Electron mass at a direct s–p gap

The curvature of an s-like conduction edge is set by its momentum coupling to p-like valence states. Let E_P be the Kane energy, E_g the gap to the upper level of the coupled p-like triplet, and Δ the spin–orbit splitting of that triplet. The band-edge mass m* then obeys

m₀/m* = 1 + (E_P/3)[2/E_g + 1/(E_g + Δ)],

with m₀ the free-electron mass. For Δ → 0 this becomes 1 + E_P/E_g. The derivation below also settles which gap enters when other valence states lie above the coupled triplet.

1. Premises and conventions

(a) Electrons move independently in a real, lattice-periodic potential energy V(r). With p = −iħ∇ and the Pauli matrices σ, the Hamiltonian is

H = p²/(2m₀) + V + A·σ, A = [ħ/(4m₀²c²)] ∇V × p. (1)

(b) The crystal is cubic. Its point group contains inversion, the twofold rotations about x, y and z, and the threefold rotations about the cube diagonals. The conduction minimum lies at k = 0.

(c) Without spin–orbit coupling, the conduction edge at k = 0 is a single orbital S that is invariant under the point group. A valence triplet X, Y, Z lies below it. These three orbitals are odd under inversion and transform like the coordinates x, y, z. All four functions are periodic, real and orthonormal over a unit cell. Each can hold either spin.

(d) Other even levels may lie anywhere except at the energy of S, including between the triplet and S. Other odd levels are assigned zero momentum matrix elements with S.

(e) Spin–orbit coupling is kept within the eight spin states built from S, X, Y and Z. Its coupling to states outside this set, and its explicit dependence on k, are dropped.

The mass is defined by the expansion of the conduction energy about its edge E_c:

E(k) = E_c + ħ²k²/(2m*) + terms of higher order in k. (2)

2. The equation for the periodic part

A Bloch function is ψ = exp(ik·r) u(r), with u lattice-periodic. The product rule gives

p[exp(ik·r) u] = exp(ik·r)(p + ħk)u.

Applying it twice replaces p² by (p + ħk)² = p² + 2ħk·p + ħ²k². The cross term has this form because k is a constant vector and commutes with p. In the spin–orbit term the same replacement produces an addition proportional to (∇V × k)·σ, which premise (e) drops. Hence

[H + (ħ/m₀)k·p + ε_k] u = E u, ε_k = ħ²k²/(2m₀). (3)

The term ε_k is a number. It shifts all levels at a given k equally, so it leaves their energy differences unchanged. The coupling between levels comes from (ħ/m₀)k·p.

3. Momentum matrix elements

Inversion reverses p. A matrix element of p between two functions of equal parity therefore equals its own negative and vanishes. Three consequences follow:

⟨S|p|S⟩ = 0; ⟨X_i|p|X_j⟩ = 0 within the triplet; ⟨S|p|g⟩ = 0 for every other even level g.

Here X₁, X₂, X₃ stand for X, Y, Z. The third relation means that an even valence level contributes nothing to the conduction mass in second order, even if it is the highest valence level.

Now consider the elements between S and the triplet. The twofold rotation about x leaves S and p_x unchanged but reverses Y and Z. Thus ⟨S|p_x|Y⟩ = ⟨S|p_x|Z⟩ = 0. The rotations about y and z remove the remaining elements with unequal indices in the same way. A threefold rotation permutes x, y and z cyclically and leaves S unchanged, so the three elements with equal indices are equal.

Since S and X are real and p_x contains −iħ, the common element is imaginary. It defines a real parameter P with the dimension of energy times length:

(ħ/m₀)⟨S|p_i|X_j⟩ = iP δ_ij. (4)

The Kane energy is defined by

E_P = (2/m₀)|⟨S|p_x|X⟩|² = 2m₀P²/ħ². (5)

The second form follows from |⟨S|p_x|X⟩| = m₀|P|/ħ. Multiplying P² = ħ²E_P/(2m₀) by k² gives the relation used below:

P²k² = E_P ε_k. (6)

4. Spin–orbit splitting of the triplet

The operator A is Hermitian. It is also imaginary, because ∇V is real and p is imaginary. Its matrix in real orbitals is therefore imaginary and antisymmetric, so its diagonal elements vanish. In particular, ⟨S|A|S⟩ = 0. Inversion reverses both ∇V and p and leaves A unchanged. Hence A has no matrix elements between the even S and the odd triplet.

Inside the triplet, A transforms as an axial vector. The twofold rotation about z leaves A_z and Z unchanged and reverses X and Y. It therefore forbids elements of A_z between Z and either X or Y, but permits ⟨X|A_z|Y⟩. Write this element as −ia with a real. The threefold rotations carry it into the corresponding elements of A_x and A_y, while the remaining twofold rotations remove the other elements. The result is

⟨X_j|A_i|X_l⟩ = −ia ε_ijl = a(L_i)_jl, (L_i)_jl = −iε_ijl, (7)

where ε_ijl is the antisymmetric symbol with ε_xyz = 1. The matrices L_i satisfy L × L = iL. Their squares are diagonal: L_x² has entries 0, 1, 1, and the other two follow by cyclic permutation. Hence L² = L_x² + L_y² + L_z² = 2.

The spin–orbit matrix in the triplet is a L·σ. The product rule for Pauli matrices gives

(L·σ)² = L² + i(L × L)·σ = 2 − L·σ. (8)

An eigenvalue λ of L·σ therefore obeys λ² + λ − 2 = 0, so λ = 1 or λ = −2. The trace of L·σ over the six triplet states is zero. If N₁ states have λ = 1 and N₂ states have λ = −2, then N₁ + N₂ = 6 and N₁ − 2N₂ = 0. Thus N₁ = 4 and N₂ = 2. These are the fourfold level with j = 3/2 and the twofold level with j = 1/2.

The levels are separated by 3a. Set Δ = 3a and take Δ ≥ 0, so that the fourfold level is the upper one. If E_p is the triplet energy without spin–orbit coupling, the two energies are

E_3/2 = E_p + Δ/3, E_1/2 = E_p − 2Δ/3. (9)

The gap E_g is measured from the upper coupled level:

E_g = E_c − E_3/2 > 0, E_c − E_1/2 = E_g + Δ. (10)

The projectors onto the two levels can be written without listing their eigenfunctions:

Q_3/2 = (2 + L·σ)/3, Q_1/2 = (1 − L·σ)/3. (11)

For λ = 1 these expressions equal 1 and 0. For λ = −2 they equal 0 and 1. They therefore select the required levels, and their sum is the identity.

5. Second-order energy of the conduction edge

Let k = kn, with n a unit vector, and let s denote the spin state. Define the triplet state with its orbital lobe along n:

|n,s⟩ = Σ_i n_i |X_i⟩|s⟩. (12)

By (4), the part of (ħ/m₀)k·p|S,s⟩ that lies in the triplet is −iPk|n,s⟩. The operator k·p does not act on spin.

The conduction edge is twofold degenerate in spin, so its energy shifts are eigenvalues of a two-by-two matrix. The first-order matrix vanishes because ⟨S|p|S⟩ = 0. In second order, each intermediate valence level contributes the product of two coupling elements divided by E_c minus its energy. Grouping the intermediate states by level gives

W_ss′ = P²k²⟨n,s|[Q_3/2/E_g + Q_1/2/(E_g + Δ)]|n,s′⟩. (13)

The factor P²k² is positive because (−iPk)(iPk) = P²k². To evaluate the projectors, consider

⟨n,s|L·σ|n,s′⟩ = Σ_ijl n_j(−iε_ijl)n_l ⟨s|σ_i|s′⟩ = 0. (14)

The sum vanishes because n_j n_l is symmetric under exchange of j and l, while ε_ijl is antisymmetric. With (11), this gives

⟨n,s|Q_3/2|n,s′⟩ = (2/3)δ_ss′, ⟨n,s|Q_1/2|n,s′⟩ = (1/3)δ_ss′. (15)

The weights 2/3 and 1/3 do not depend on n. The second-order matrix is therefore a multiple of the identity, and the conduction band remains spin-degenerate and isotropic to this order. Adding ε_k from (3) gives

E(k) = E_c + ε_k + P²k²[2/(3E_g) + 1/(3(E_g + Δ))]. (16)

Replace P²k² by E_P ε_k according to (6), and compare with (2), where ħ²k²/(2m*) = (m₀/m*)ε_k. Cancelling ε_k yields

m₀/m* = 1 + (E_P/3)[2/E_g + 1/(E_g + Δ)]. (17)

This is the required mass. Both valence terms are positive because the coupled levels lie below the conduction edge. They raise the conduction energy as k increases and make m* smaller than m₀ when E_P > 0.

6. Confirmation from the eight-state secular equation

The same mass follows without a perturbation sum. Restrict (3) to the eight states of premise (e), take E_c as the energy zero, and define E′ = E − ε_k. Let c_s be the amplitudes on |S,s⟩ and let |v⟩ be the component in the triplet. The two coupled equations are

E′c_s = iPk⟨n,s|v⟩, (18)

(E′ − H_v)|v⟩ = −iPk Σ_s′ c_s′|n,s′⟩, (19)

with H_v = −E_g Q_3/2 − (E_g + Δ)Q_1/2. For the conduction branch at small k, E′ lies near zero and away from both valence energies, so E′ − H_v can be inverted. Substituting |v⟩ into (18) and using (15) gives the same equation for either spin:

E′ = P²k²[2/(3(E′ + E_g)) + 1/(3(E′ + E_g + Δ))]. (20)

Multiplication by the two denominators gives

E′(E′ + E_g)(E′ + E_g + Δ) = P²k²(E′ + E_g + 2Δ/3). (21)

On the right, the sum of fractions has been combined through 2(E′ + E_g + Δ) + (E′ + E_g) = 3(E′ + E_g + 2Δ/3).

For k → 0 the conduction solution has E′ → 0. Retaining terms linear in E′ and k² turns (21) into

E′ = P²k²(E_g + 2Δ/3)/[E_g(E_g + Δ)]. (22)

Partial fractions turn this into P²k²[2/E_g + 1/(E_g + Δ)]/3, which agrees with (16).

For Δ = 0, equation (20) reduces to E′(1 + E′/E_g) = E_P ε_k/E_g. The right side is the quadratic estimate of E′. Within the eight-state model, this estimate is therefore larger than the conduction solution by the factor 1 + E′/E_g. The factor tends to one at the band edge, where the mass is defined.

7. Weak spin–orbit coupling

The bracket in (17) can be rearranged to show the effect of Δ:

m₀/m* = 1 + (E_P/E_g)(1 − y), y = Δ/[3(E_g + Δ)]. (23)

At fixed E_P and E_g, y → 0 as Δ → 0. The single-gap mass m₁ is then given by

m₀/m₁ = 1 + E_P/E_g, or m₁/m₀ = E_g/(E_g + E_P). (24)

For Δ > 0, replacing m* by m₁ gives too small a mass. Dividing m₀/m₁ by m₀/m* gives the relative difference:

m*/m₁ − 1 = E_P y/[E_g + E_P(1 − y)]. (25)

Since E_g is positive, omitting it from the denominator increases the right side. This gives a bound independent of E_P:

m*/m₁ − 1 < y/(1 − y) = Δ/(3E_g + 2Δ). (26)

Thus the condition Δ ≪ 3E_g is sufficient for (24) to approximate (17) closely.

A single gap can also be measured from E_p, the triplet energy without spin–orbit coupling. By (9) and (10), that gap is E_g + Δ/3. Its reciprocal differs from the averaged reciprocal in (17) by

[2/E_g + 1/(E_g + Δ)]/3 − 1/(E_g + Δ/3) = 2Δ²/[3E_g(E_g + Δ)(3E_g + Δ)]. (27)

The difference begins at second order in Δ. The formula 1 + E_P/(E_g + Δ/3) therefore contains the full first-order effect of the splitting.

8. The gap to the coupled valence states

Suppose that an even valence level lies at an energy D above E_3/2 and below the conduction edge. The smallest gap at k = 0 is then E_min = E_c − E_3/2 − D, whereas the gap in (17) is

E_g = E_min + D. (28)

The even level has no momentum matrix element with S by Section 3. Its energy therefore does not appear as a denominator in (13). Inserting E_min for E_g would assign the coupling strength of the odd triplet to a level that has none. Because the right side of (17) decreases when E_g increases, this substitution would give too small a mass.

9. Numerical illustration: a model cubic oxide semiconductor

Consider a model n-type oxide channel that satisfies the premises and has an even uppermost valence level. Its assumed parameters are a smallest gap E_min = 2.8 eV, a depth D = 0.8 eV of the coupled triplet below the even level, a Kane energy E_P = 14 eV and a spin–orbit splitting Δ = 0.05 eV. The depth is measured to the upper triplet level, as in Section 8.

Equation (28) gives the gap to the strongly coupled states:

E_g = 2.8 eV + 0.8 eV = 3.60 eV.

The gap to the lower triplet level is E_g + Δ = 3.65 eV. The three terms of (17) are

free-electron term: 1

upper triplet level: 2E_P/(3E_g) = 2.593

lower triplet level: E_P/[3(E_g + Δ)] = 1.279

Their sum is m₀/m* = 4.871, so

m* = 0.2053 m₀.

The single-gap formula (24) gives m₁ = 0.2045 m₀. The full mass is larger by 0.36 percent, below the bound of 0.46 percent from (26).

As an independent check, the eight-state matrix was diagonalised at k = 0.01 nm⁻¹ along the direction (1, 2, 2). The curvature obtained from its highest eigenvalue, with ε_k added, gives m* = 0.2053 m₀, in agreement with (17).

If the smallest gap E_min were inserted in (24), the result would be 0.1667 m₀. This lower value uses a level that does not couple to the conduction edge. For the stated model, the gap to the odd triplet gives the band-edge mass m* = 0.205 m₀.

The plot below shows the mass from (17) against the depth D of the coupled triplet, together with the value obtained by inserting E_min in (24), for fixed E_min = 2.8 eV, E_P = 14 eV and Δ = 0.05 eV. The two nearly coincide at D = 0, but the mass from (17) rises with D while the other value stays constant, so the error of using the smallest gap grows with the depth of the triplet.

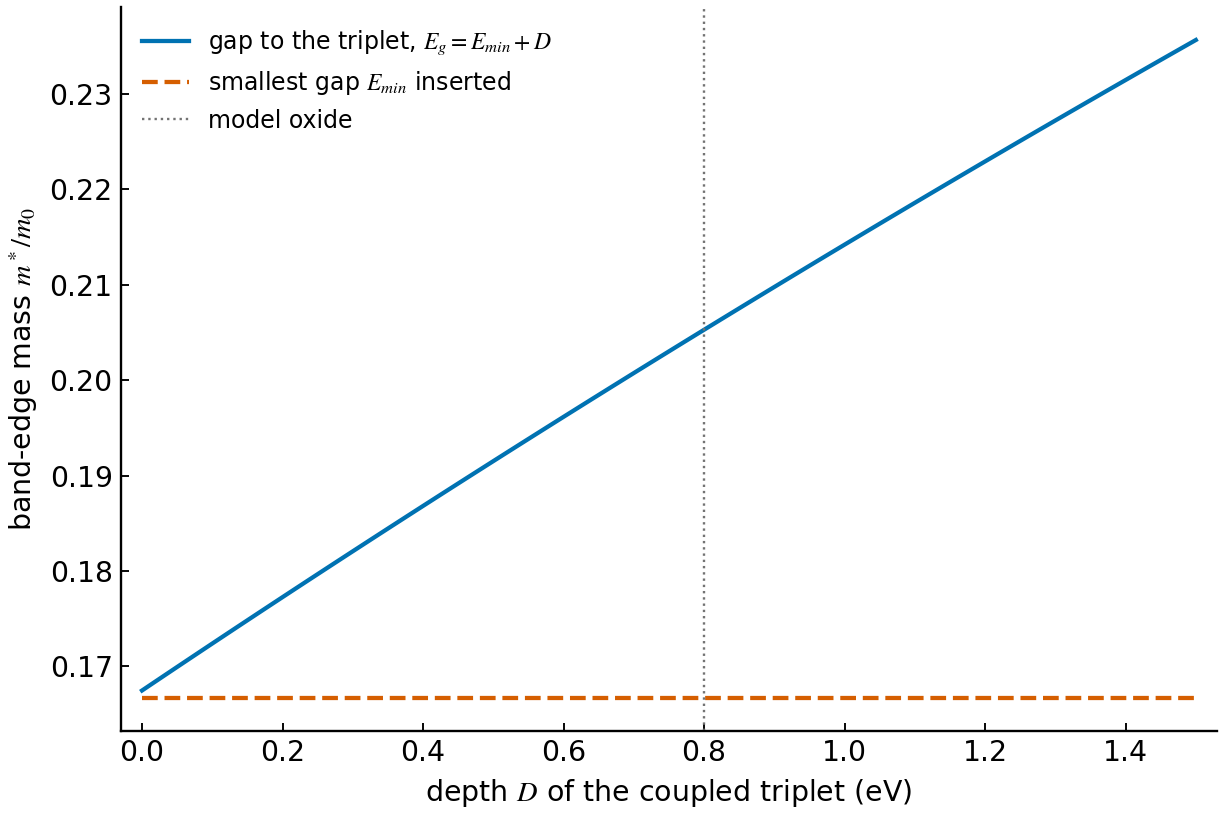

